# Periodic steady state of trapping under switching

## 1. Model and result

A GaN transistor is switched with period $T$ and duty cycle $D$, where $0<D<1$. Cycle $n=0,1,2,\dots$ begins with turn-on at $t=nT$. It consists of an on-interval of length $t_\text{on}=DT$, followed by an off-interval of length $t_\text{off}=(1-D)T$. The buffer of the model device holds one species of electron trap, and $f$ is the filled fraction of these traps.

Premises:

- **P1.** In the off-state (high drain voltage) an empty trap captures an electron at the rate $1/\tau_c$, and no trap emits.
- **P2.** In the on-state a filled trap emits its electron at the rate $1/\tau_e$, and no trap captures.
- **P3.** The times $\tau_c$ and $\tau_e$ are positive constants, the same for all traps and independent of $f$.
- **P4.** The switching edges take no time and leave the occupancy unchanged.

Notation:

$$x=\frac{t_\text{off}}{\tau_c},\qquad y=\frac{t_\text{on}}{\tau_e},\qquad a=e^{-x},\qquad b=e^{-y}.$$

**Result.** From any initial state, the occupancies at turn-on and at turn-off settle to

$$f_\text{on}=\frac{1-a}{1-ab},\qquad f_\text{off}=b\,f_\text{on}. \tag{1}$$

For fast switching, meaning $T\to0$ at fixed $D$, both tend to

$$f_*=\frac{x}{x+y}=\frac{t_\text{off}/\tau_c}{t_\text{off}/\tau_c+t_\text{on}/\tau_e}=\frac{(1-D)\,\tau_e}{(1-D)\,\tau_e+D\,\tau_c}. \tag{2}$$

## 2. Route A: rate equation and one-cycle map

The method is to integrate the rate equation over one cycle and find the fixed point of the resulting map.

### Step 1. Rate equations

Treat $f$ as a continuous variable. Emission acts on the filled fraction $f$, and capture on the empty fraction $1-f$:

$$\frac{df}{dt}=-\frac{f}{\tau_e}\quad\text{(on)},\qquad \frac{df}{dt}=\frac{1-f}{\tau_c}\quad\text{(off)}. \tag{3}$$

### Step 2. One cycle

Write $f_n=f(nT)$, and let $t'$ be the time since the latest switching edge. In the on-interval

$$f=f_n\,e^{-t'/\tau_e},$$

so the occupancy at turn-off is $bf_n$. By P4 this is the initial value for the off-interval. There the empty fraction obeys $d(1-f)/dt=-(1-f)/\tau_c$, so

$$f=1-(1-bf_n)\,e^{-t'/\tau_c}.$$

Setting $t'=t_\text{off}$ gives the occupancy at the next turn-on:

$$f_{n+1}=1-a+ab\,f_n. \tag{4}$$

### Step 3. Fixed point

A periodic solution has $f_{n+1}=f_n$. Since $0<ab<1$, the linear equation $f=1-a+abf$ has one solution,

$$f_\text{on}=\frac{1-a}{1-ab}.$$

One on-interval later the occupancy is $bf_\text{on}$. This is (1).

### Step 4. Convergence

Subtract the fixed-point equation from (4):

$$f_{n+1}-f_\text{on}=ab\,(f_n-f_\text{on}).$$

By induction the deviation after $n$ cycles is $(ab)^n$ times the initial one. With $ab=e^{-(x+y)}$,

$$f_n=f_\text{on}+(f_0-f_\text{on})\,e^{-nT/\tau_s},\qquad \frac1{\tau_s}=\frac{1-D}{\tau_c}+\frac{D}{\tau_e}. \tag{5}$$

Every initial value $f_0$ therefore leads to the same periodic state. The settling rate $1/\tau_s$ is the time average of the two rates and does not depend on $T$ at fixed $D$.

### Step 5. Fast switching

Define

$$g(u)=\int_0^1e^{-uv}\,dv=\frac{1-e^{-u}}{u}.$$

The integrand is positive and decreases with $u$, so $g$ is positive and decreasing for all real $u$. In terms of $g$, (1) reads

$$f_\text{on}=f_*\,\frac{g(x)}{g(x+y)},\qquad f_\text{off}=f_*\,\frac{g(-x)}{g(-x-y)}.$$

The first ratio exceeds 1 and the second is below 1. Hence $f_\text{off}<f_*<f_\text{on}$. The ripple is $f_\text{on}-f_\text{off}=(1-b)f_\text{on}$, and $1-b<y$, so

$$0<f_\text{on}-f_*<f_\text{on}-f_\text{off}<y\,f_\text{on}. \tag{6}$$

As $T\to0$ at fixed $D$, $y$ vanishes while $f_*$ stays constant. Both occupancies tend to $f_*$, which is (2). The expansion $g(u)=1-u/2+O(u^2)$ gives the leading correction:

$$f_\text{on}=f_*\left[1+\frac y2+O(T^2)\right].$$

## 3. Route B: the latest event at a single trap

The method is to follow one trap as a random two-state system and add the probabilities of its possible histories.

### Step 1. Marks

Scatter random marks on the time axis. In the off-intervals, C-marks fall as a Poisson process of rate $1/\tau_c$. In the on-intervals, E-marks fall as a Poisson process of rate $1/\tau_e$. Marks in disjoint time intervals are independent.

A C-mark leaves the trap filled and an E-mark leaves it empty, whatever its state before. Between marks the state does not change.

An empty trap in the off-state then fills with probability $dt/\tau_c$ in a time $dt$, and a filled one stays filled. A filled trap in the on-state empties with probability $dt/\tau_e$, and an empty one stays empty. The marks thus realise P1 and P2. By construction, **the latest mark fixes the state of the trap**.

### Step 2. Intervals without a mark

Cut an off-interval into $m$ equal slices. Each holds a mark with probability $x/m$, to leading order in $1/m$. The slices are independent, so

$$\Pr(\text{no C-mark})=\lim_{m\to\infty}\left(1-\frac xm\right)^m=e^{-x}=a.$$

In the same way an on-interval is free of marks with probability $e^{-y}=b$. A whole cycle is free of marks with probability $ab$.

### Step 3. Sum over histories

Look backward from the turn-on at $t=nT$. The intervals appear in the order off, on, off, on, and so on. Let $k$ count the unmarked whole cycles passed before the latest mark is met, with $0\le k\le n-1$. The cases are mutually exclusive:

| Position of the latest mark | Probability | State at $t=nT$ |
|---|---|---|
| Off-interval, behind $k$ unmarked cycles | $(ab)^k(1-a)$ | filled |
| On-interval, behind $k$ unmarked cycles and one unmarked off-interval | $(ab)^k\,a(1-b)$ | empty |
| No mark since $t=0$ | $(ab)^n$ | initial state |

For each $k$ the first two rows add to $(ab)^k-(ab)^{k+1}$. The sum over $k$ telescopes to $1-(ab)^n$, and the third row brings the total to 1.

Let $p_n$ be the probability that the trap is filled at $t=nT$. Collecting the histories that end in a filled trap gives

$$p_n=(1-a)\sum_{k=0}^{n-1}(ab)^k+p_0\,(ab)^n=\frac{1-a}{1-ab}\left[1-(ab)^n\right]+p_0\,(ab)^n. \tag{7}$$

As $n\to\infty$, the probability $(ab)^n$ that the initial state survives without a mark vanishes, and

$$p_n\to\frac{1-a}{1-ab}.$$

Expectations add, so the expected filled fraction of a set of such traps equals this probability. That is $f_\text{on}$ in (1).

A trap is filled at turn-off if it was filled at the preceding turn-on and no E-mark has fallen since. These two events are independent, so $f_\text{off}=bf_\text{on}$.

### Step 4. Fast switching

In the steady state the latest marked cycle decides the state at turn-on. Cycles are independent and statistically alike, so its marks are distributed like those of any one cycle, conditioned on there being at least one.

The number of marks in a cycle is Poisson distributed with mean $s=x+y$. A single mark occurs with probability $se^{-s}$. A single C-mark with no E-mark occurs with probability $xe^{-x}\,e^{-y}=xe^{-s}$. A lone mark is therefore a C-mark with probability $x/s=f_*$.

The probability that a marked cycle holds two or more marks is

$$w=1-\frac{se^{-s}}{1-e^{-s}}=1-\frac{s}{e^s-1}=\frac s2+O(s^2).$$

Let $r$ be the probability that such a multiply marked cycle leaves the trap filled. Then $f_\text{on}=(1-w)f_*+wr$. Both $r$ and $f_*$ lie between 0 and 1, so

$$|f_\text{on}-f_*|\le w.$$

As $T\to0$ at fixed $D$, $w\to0$ and $b\to1$, which gives (2). The fast-switching occupancy is the share of C-marks in the mean number of marks per cycle.

## 4. What each route assumes

Both routes use P1 to P4 and the same $t_\text{on}$ and $t_\text{off}$ in every cycle. Neither assumes that the occupancy becomes periodic: (5) and (7) prove it. Neither restricts $x$ or $y$ in deriving (1).

| | Route A | Route B |
|---|---|---|
| Object | Continuous filled fraction | One trap with two states |
| Dynamics | Linear rate equations (3) | Independent Poisson marks |
| Use of P3 | Makes the map (4) linear in $f_n$, with constant coefficients | Makes the marks independent of the states of the traps |
| Use of P4 | Joins the solutions at the edges | Puts no mark on an edge |
| Meaning of $ab$ | Contraction factor per cycle | Probability of an unmarked cycle |

**Route A** assumes an equation for the filled fraction and makes no statement about individual traps.

**Route B** assumes that each trap has no memory: its transition probability in $dt$ depends on its present state and on the present phase of the cycle. This premise implies that of route A for the mean. With $p(t)$ the probability that the trap is filled, the off-state gives $p(t+dt)=p+(1-p)\,dt/\tau_c$ and the on-state gives $p(t+dt)=p-p\,dt/\tau_e$. These are the equations (3).

**Fluctuations** need a further premise. If $N$ traps have mutually independent marks, the number filled at turn-on is binomial, and the filled fraction has the variance

$$\sigma^2=\frac{f_\text{on}(1-f_\text{on})}{N}. \tag{8}$$

If all $N$ traps share one set of marks, the mean is unchanged but the variance is $f_\text{on}(1-f_\text{on})$. The rate equations therefore do not fix the variance, and (1) does not need independence between traps.

**The role of P1** shows when emission at the rate $1/\tau_e$ is allowed to continue in the off-state. Define

$$\frac1{\tau'}=\frac1{\tau_c}+\frac1{\tau_e},\qquad q=\frac{\tau'}{\tau_c},\qquad a'=e^{-t_\text{off}/\tau'}.$$

In route A the off-state equation becomes $df/dt=(q-f)/\tau'$, and the map becomes $f_{n+1}=q(1-a')+a'bf_n$. In route B an off-interval is unmarked with probability $a'$, and the latest mark of a marked one is a C-mark with probability $q$. The filled histories then have the weights $q(1-a')(a'b)^k$. The fixed point and the sum both give

$$f'_\text{on}=q\,\frac{1-a'}{1-a'b}\;\xrightarrow{\;T\to0\;}\;\frac{t_\text{off}/\tau_c}{t_\text{off}/\tau_c+T/\tau_e}. \tag{9}$$

## 5. A slow buffer trap

Take a model trap with assumed time constants $\tau_e$ = 10 s and $\tau_c$ = 1 s. All numbers below belong to this model.

### From occupancy to on-resistance

Assume a uniform channel at small drain voltage, with constant mobility and no contact resistance. Let the trapped charge lower the sheet density of the two-dimensional electron gas by the fraction $\kappa f$, with an assumed $\kappa$ = 0.3. At fixed drain voltage the current collapses by the factor $1-\kappa f$, so

$$\frac{R}{R_0}=\frac1{1-\kappa f},$$

where $R_0$ is the resistance with empty traps. Its value at turn-on, $R_\text{on}$, follows from $f=f_\text{on}$. Its mean over the on-interval is

$$\frac{\bar R}{R_0}=\frac1{t_\text{on}}\int_0^{t_\text{on}}\frac{dt'}{1-\kappa f_\text{on}e^{-t'/\tau_e}}=1+\frac1y\ln\frac{1-\kappa f_\text{off}}{1-\kappa f_\text{on}}.$$

### Dependence on the period

At $D$ = 0.5, (2) gives $f_*$ = 0.9091. Equation (1) and the resistance formulas give:

| $T$ (s) | $f_\text{on}$ | $f_\text{off}$ | $R_\text{on}/R_0$ | $\bar R/R_0$ |
|---|---|---|---|---|
| 10⁻⁵ | 0.9091 | 0.9091 | 1.375 | 1.375 |
| 1 | 0.9301 | 0.8847 | 1.387 | 1.374 |
| 10 | 0.9973 | 0.6049 | 1.427 | 1.311 |
| 100 | 1.0000 | 0.0067 | 1.429 | 1.071 |

From the first row to the last, the resistance at turn-on rises while the mean resistance falls. In the last row the traps empty during the on-interval to the fraction $b$ = 0.00674 of their occupancy at turn-on. In the first row, (6) bounds the relative difference between $f_\text{on}$ and $f_*$ by $y$ = 5.0 × 10⁻⁷.

The two occupancies merge at $f_*$ for short periods and separate as the period grows, until the traps fill and empty almost completely in every cycle. The curves show $f_\text{on}$ and $f_\text{off}$ from (1) against $T$ at $D$ = 0.5, $\tau_e$ = 10 s and $\tau_c$ = 1 s. The rise of $f_\text{on}$ toward 1 takes place around $x=1$, at $T$ = 2.0 s, and the much larger fall of $f_\text{off}$ toward 0 around $y=1$, at $T$ = 20 s.

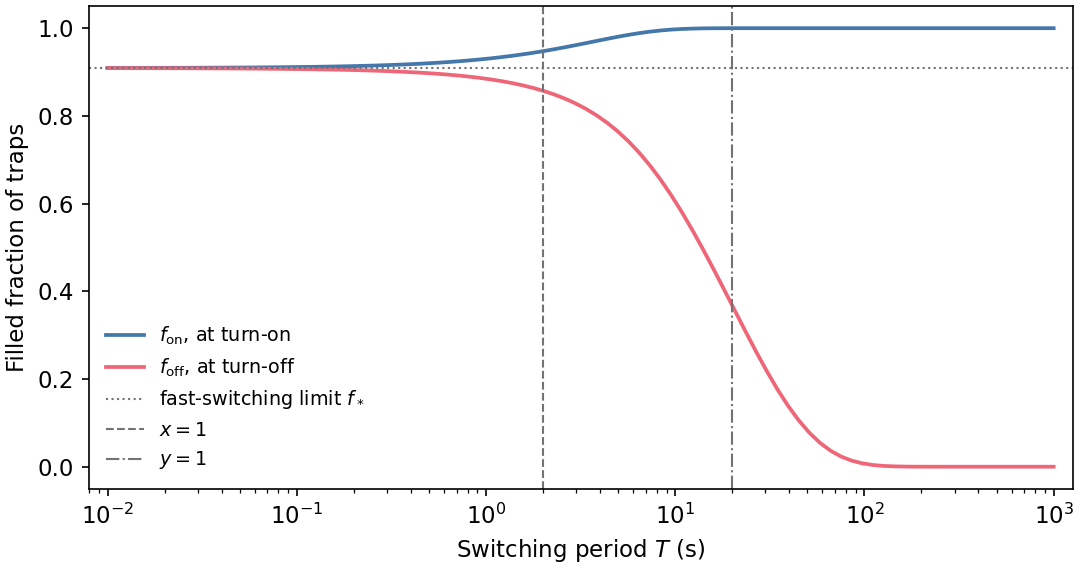

### Build-up

Start with empty traps at $T$ = 10⁻⁵ s. The first cycle fills the fraction $1-a$ = 5.0 × 10⁻⁶. By (5) the occupancy then accumulates with the time constant $\tau_s$ = 1.82 s. Its relative distance from $f_\text{on}$ falls to $\varepsilon$ = 0.01 after the time $\tau_s\ln(1/\varepsilon)$ = 8.37 s, or 8.37 × 10⁵ cycles.

### Dependence on the duty cycle

By (2), $f_*$ depends on $D$ and on the ratio $\tau_e/\tau_c$. It is 0.989 at $D$ = 0.1 and 0.0917 at $D$ = 0.99. Half the traps are filled when $x=y$, that is, at

$$D=\frac{\tau_e}{\tau_e+\tau_c},$$

which is 0.909 for this trap.

If emission continues in the off-state, (9) lowers the fast-switching occupancy at $D$ = 0.5 from 0.909 to 0.833. The resistance ratio in that limit falls from 1.375 to 1.333.